# Photon noise against a dose error

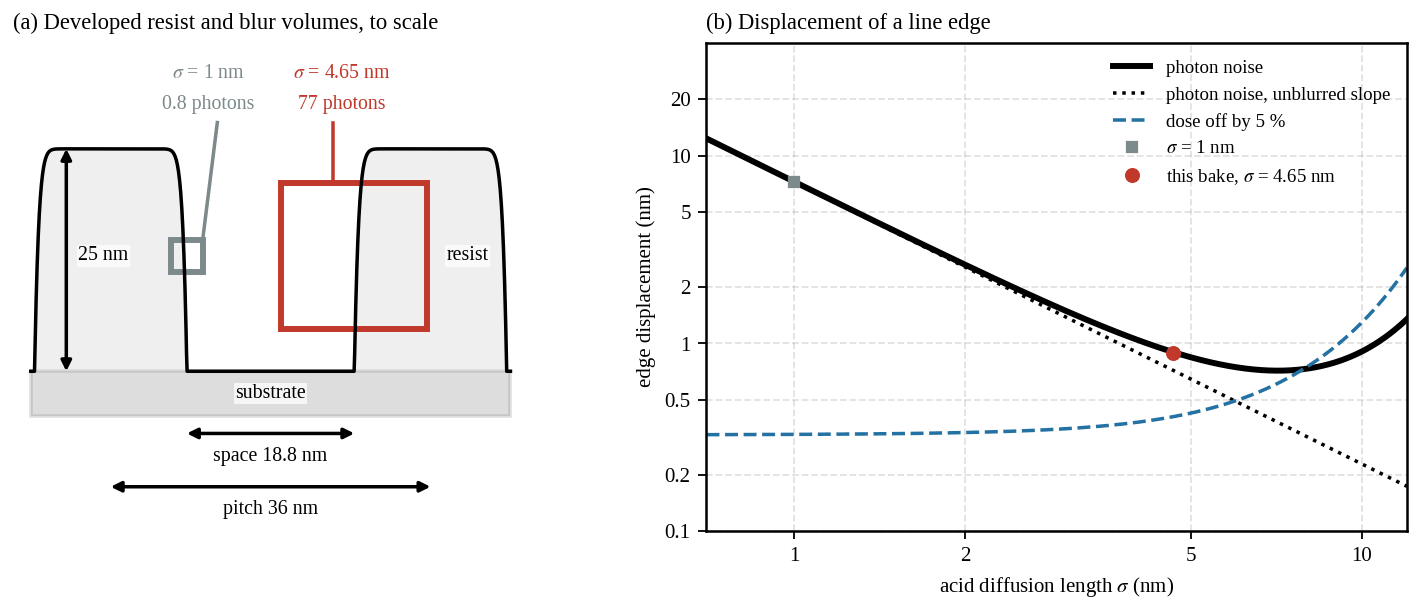

The figure models a resist exposed at a wavelength of 13.5 nm. During the bake, acid diffuses over a length $\sigma$, averaging the exposure over a blur volume proportional to $\sigma^3$. The squares in panel (a) are cross-sections of two such volumes, labelled with the photons absorbed in each. The exposure dose stays fixed as $\sigma$ varies.

**Question.** About how many absorbed photons must the blur volume hold for photon noise to move a line edge as far as a 5 % dose error does?

- **A.** 20
- **B.** 170
- **C.** 400
- **D.** 1300

**Answer: C.** In panel (b), the thick solid curve meets the blue dashed curve near $\sigma = 8$ nm. Scaling up from the red square gives $77 \times (8/4.65)^3 \approx 390$ photons.

Counting statistics agree. A mean of $N$ photons fluctuates by a fraction $1/\sqrt{N}$, which equals 5 % at $N = 400$. Blur weakens the acid gradient at the edge, but this amplifies both displacements alike, so it cancels from the comparison.

**Why the others fail**

- **A** is $1/0.05$, which is the value of $\sqrt{N}$, not $N$. Twenty photons still fluctuate by 22 %.
- **B** comes from the crossing of the dotted and dashed curves, near 6 nm. The dotted curve leaves out the weakened gradient while the dashed one includes it, so the two are not a fair pair.
- **D** belongs to the right edge of the plot, at 12 nm. There the dose error already moves the edge about twice as far as the noise does.

**The scale.** At the grey marker, photon noise is some 20 times the dose effect, which is negligible beside it. Now compare the red marker with the dashed curve directly below it: at this bake noise still leads, but the dose error has become a sizeable fraction of it. Beyond the crossing, the dose error is the larger of the two.

Time and hardware: the calculation behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
